In a chain of alternating light and heavy atoms, an optical phonon can split into two acoustic ones if the books balance: the frequencies must satisfy $\nu'+\nu''=\nu_O$, and the wave numbers must add up to that of the optical phonon, $x'+x''=x$, up to a multiple of 2. Wave numbers are measured in units of the zone edge. The model chain here has masses $m=14.0$ u and $M=25.5$ u and equal harmonic springs between neighbours. Panel (a) compares $\nu'+\nu''$ with $\nu_O$ for every choice of products; its vertical axis runs through the zone edge, where $+1$ and $-1$ are the same point. Panel (b) keeps only the largest sum available at each $x$, and does so for many mass ratios.

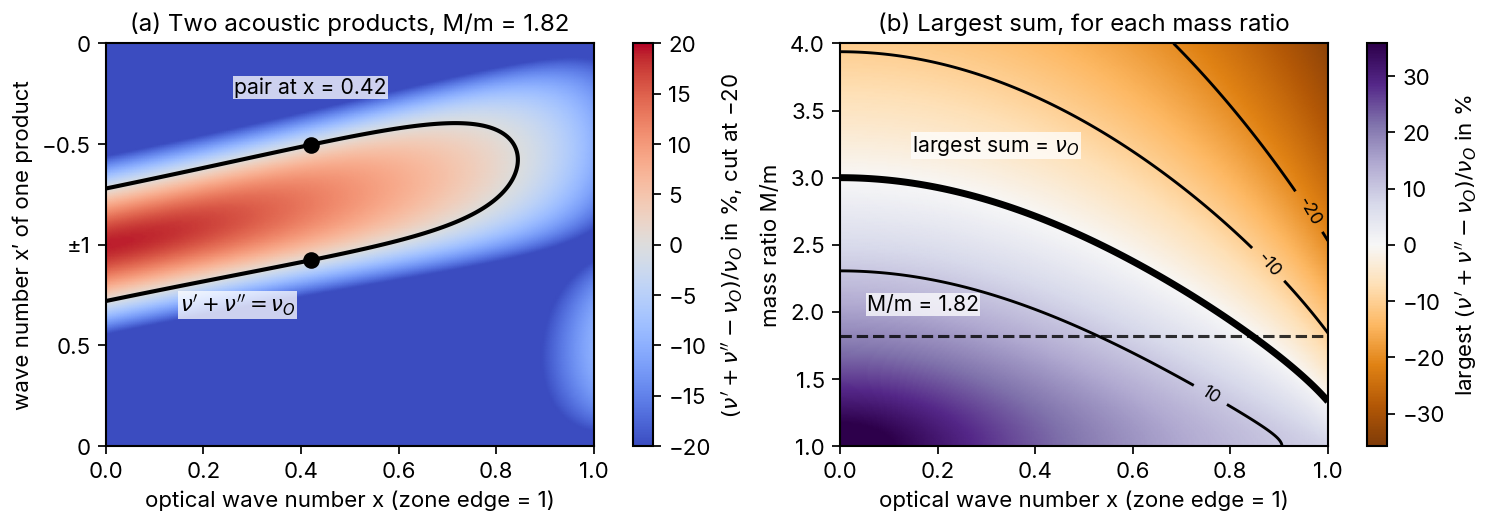

## Exercise

Four changes are made to the chain, one at a time:

- **A.** Every spring becomes 10% stiffer.
- **B.** The light atom is replaced by an isotope of 15.0 u.
- **C.** An extra force raises all optical frequencies by 10% and leaves the acoustic ones as they were.
- **D.** The mass of the heavy atom is doubled.

1. The allowed wave numbers are evenly spaced in $x$. What share of the optical phonons can decay into two acoustic phonons in the original chain, and what share after each change? Rank the changes by their effect.
2. For change C, in which range of $x$ does the answer to "can it decay?" change?
3. Take the optical phonon at $x=0.42$, marked in panel (a). Does change C stop its decay? Do its two products become more alike in frequency, or less?

## Solution

**1. The shares**

A decay is possible when the largest sum reaches $\nu_O$. Smaller sums are always on offer (the blue regions of panel a), so some pair in between then fits exactly. In panel (b), the open region lies below the thick curve.

*Original chain.* Follow the dashed line from the left until it meets the thick curve, at $x\approx0.85$. Everything to the left can decay, so the share is about 85%.

*A.* All frequencies of the chain grow as the square root of the spring constant, here by $\sqrt{1.10}\approx1.05$. Both sides of $\nu'+\nu''=\nu_O$ grow by the same factor, so the share stays at exactly its old value. This is why panel (b) needs no axis for the spring constant.

*B.* The mass ratio falls to $25.5/15.0=1.70$. A horizontal line at this height meets the thick curve at $x\approx0.89$. The share rises by about 4 percentage points, close to the limit of what can be read.

*C.* The mass ratio no longer tells the whole story, because only one branch has moved. The acoustic pair must now supply $1.10\,\nu_O$, with $\nu_O$ the old frequency. That is a surplus of 10% on the original map, so the new border is the contour labelled 10. The dashed line crosses it at $x\approx0.53$, and the share drops to about 53%.

*D.* The ratio becomes $51.0/14.0=3.64$. A line at this height stays above the thick curve for every $x$. The share is zero.

| Change | Share that can decay | Shift in percentage points |
|---|---|---|
| A | 85% | 0 |
| B | 89% | +4 |
| C | 53% | −32 |
| D | 0% | −85 |

Why is D so drastic? Look at $x=0$, where the best products sit at the zone edge. There only the heavy atoms move, and the acoustic frequency is proportional to $1/\sqrt{M}$. Doubling $M$ multiplies it by 0.707. The optical frequency at $x=0$ is proportional to $\sqrt{1/m+1/M}$, which is dominated by the light atom, and it is multiplied only by

$$\sqrt{\frac{1/14.0+1/51.0}{1/14.0+1/25.5}}\approx0.907.$$

The ratio of sum to optical frequency therefore shrinks by $0.707/0.907\approx0.78$. To survive this, the original chain would have needed a surplus of $1/0.78-1\approx28\%$. Compare the colour at the left end of the dashed line with the colour bar: the reserve is too small.

**2. The range where C matters**

The answer changes only between the two crossings, $0.53\lesssim x\lesssim0.85$. Below this range the reserve exceeds 10%, and the decay survives. Above it, the decay was forbidden already. The same 10% shift is thus decisive for about a third of the branch and irrelevant to the yes-or-no question for the rest.

**3. The phonon at $x=0.42$**

It lies to the left of 0.53, so it can still decay, but its products change. The two dots in panel (a) are one decay, with the products' roles exchanged: one has $x'\approx0.92$, the other $x'\approx-0.50$, and these add up to 0.42. Their frequencies are 14.3 and 8.9 THz.

After change C, the products must lie where the old map shows a surplus of 10%. Move vertically from either dot into the red band: the surplus grows to about 13% in the middle, where both products have $x'\approx-0.79$ and equal frequencies. It passes 10% about halfway there, at $x'\approx-0.65$ and $-0.93$. In the model, these products have 11.2 and 14.3 THz. Their difference shrinks from 5.4 to 3.1 THz, so they become more alike, though still far from equal.

For this phonon, then, a 10% shift is negligible if you ask whether it decays, and large if you ask into what: the slower product's frequency rises by about a quarter. How fast it decays is a separate matter, which depends on the anharmonic forces as well.

The calculation behind this took 0.05 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
